# Two shortcuts for the charge balance of a metal

With ultrasoft pseudopotentials, part of the electron charge sits in augmentation functions attached to the atoms, and orbitals are normalised through an overlap operator $S$. Displacing an atom changes $S$ by $S^{(1)}$ and the potential $V$ by $V^{(1)}$, per bohr. The Fermi level $\varepsilon_F$ must then shift to conserve electrons.

Shortcut S omits $\varepsilon S^{(1)}$ ($\varepsilon$: orbital energy) from that shift, leaving a net charge $q_S$. Shortcut F uses the right shift but adds only the smooth part of the Fermi-level density $n_F$, leaving $q_F$. The full formula leaves none. The map is for a model one-dimensional chain, with the response potential otherwise correct.

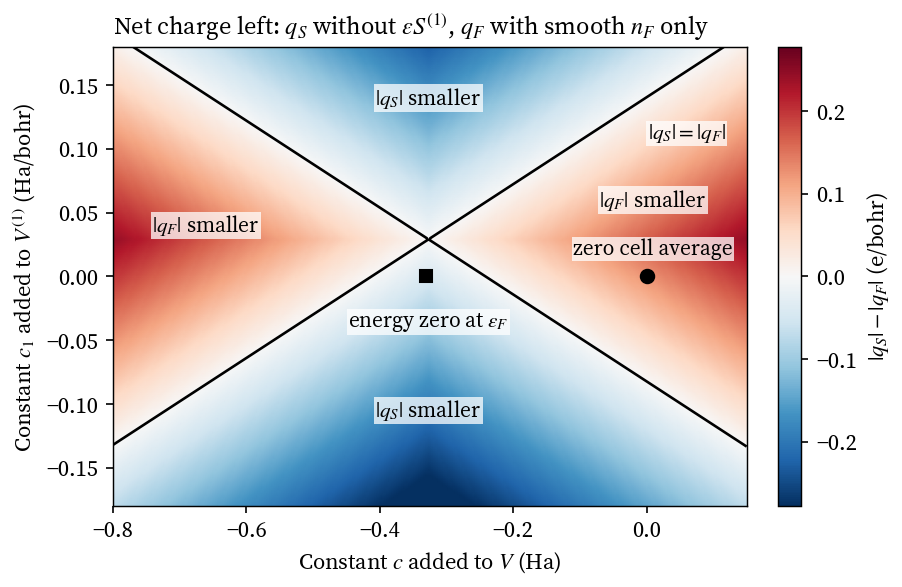

**Where the black lines cross.** Both charges vanish here. Shortcut F loses augmentation charge in proportion to the Fermi shift, so at this height $c_1$ has cancelled the shift. Read the height and reverse its sign: that is the Fermi shift, in Ha/bohr, at $c_1=0$.

**The line falling to the right edge.** It drops about 0.16 Ha/bohr over 0.48 Ha, a slope of size 0.33. Along it, the two charges grow equally. The augmentation part of the density of states is 1.50 Ha⁻¹, so $q_S$ changes by about $0.33\times1.50\approx0.50$ e/bohr per Ha of $c$.

**The black square.** Energies are counted from $\varepsilon_F$. The omitted term is weighted towards states near the Fermi level, whose energies are now close to zero, so little is lost. Shortcut S wins.

**The black circle.** Only $c$ has changed, by 0.33 Ha. That raises $q_S$ to roughly 0.17 e/bohr, while $q_F$ stays put. Shortcut F wins, although the physical system is the same.

**The pale bands along the lines.** White means a tie, which away from the crossing is between two nonzero errors. The ranking follows two arbitrary constants; only the full formula conserves charge across the whole map.